We want to know which part of a time-dependent potential can safely be held fixed. The test case is a model: two same-spin electrons on a line of eight points, driven by a weak pulse and solved exactly. Two orbital descriptions, without and with nonlocal exchange, reproduce the same exact density. Each needs its own local remainder, $v_{rem}$, shown here at mid-pulse.

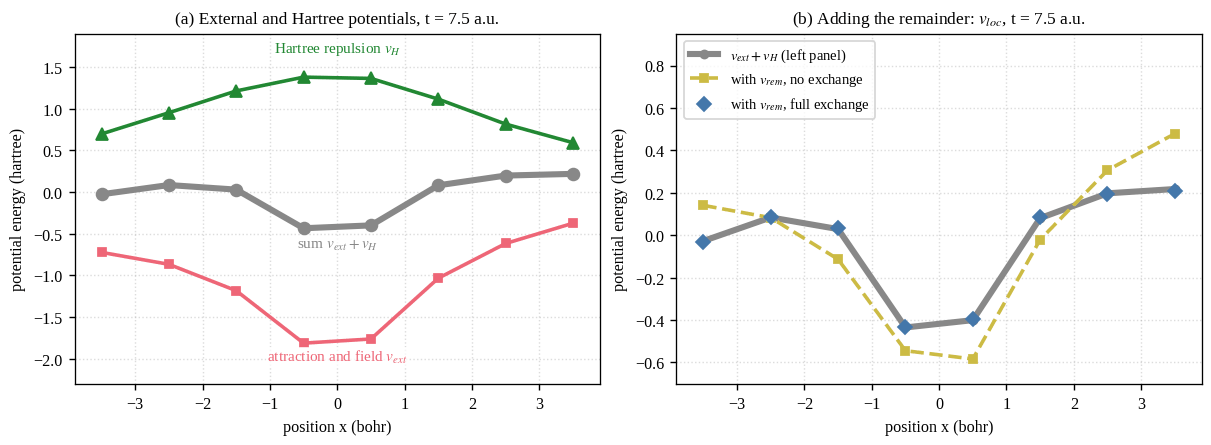

**What we have.** In (a), Hartree repulsion cancels about three quarters of the attraction at the centre, leaving the shallow grey well. In (b), the distance from grey to a marker is $v_{rem}$. For yellow, add the largest upward distance to the largest downward one: the total is about two thirds of the grey curve's full range. For blue, the exchange operator already does nearly all of that work, including removing each electron's repulsion from itself.

**What is missing.** A large remainder that never changes could be frozen without harm. One instant can't reveal that.

**Next run**

1. Compute both remainders at $t=0$ and subtract them from those shown, ignoring constant shifts.
2. Repeat the pulse with each $v_{rem}$ frozen at its initial shape, while Hartree and exchange keep updating.
3. Compare the density errors. If yellow's is much larger, its remainder must follow the motion.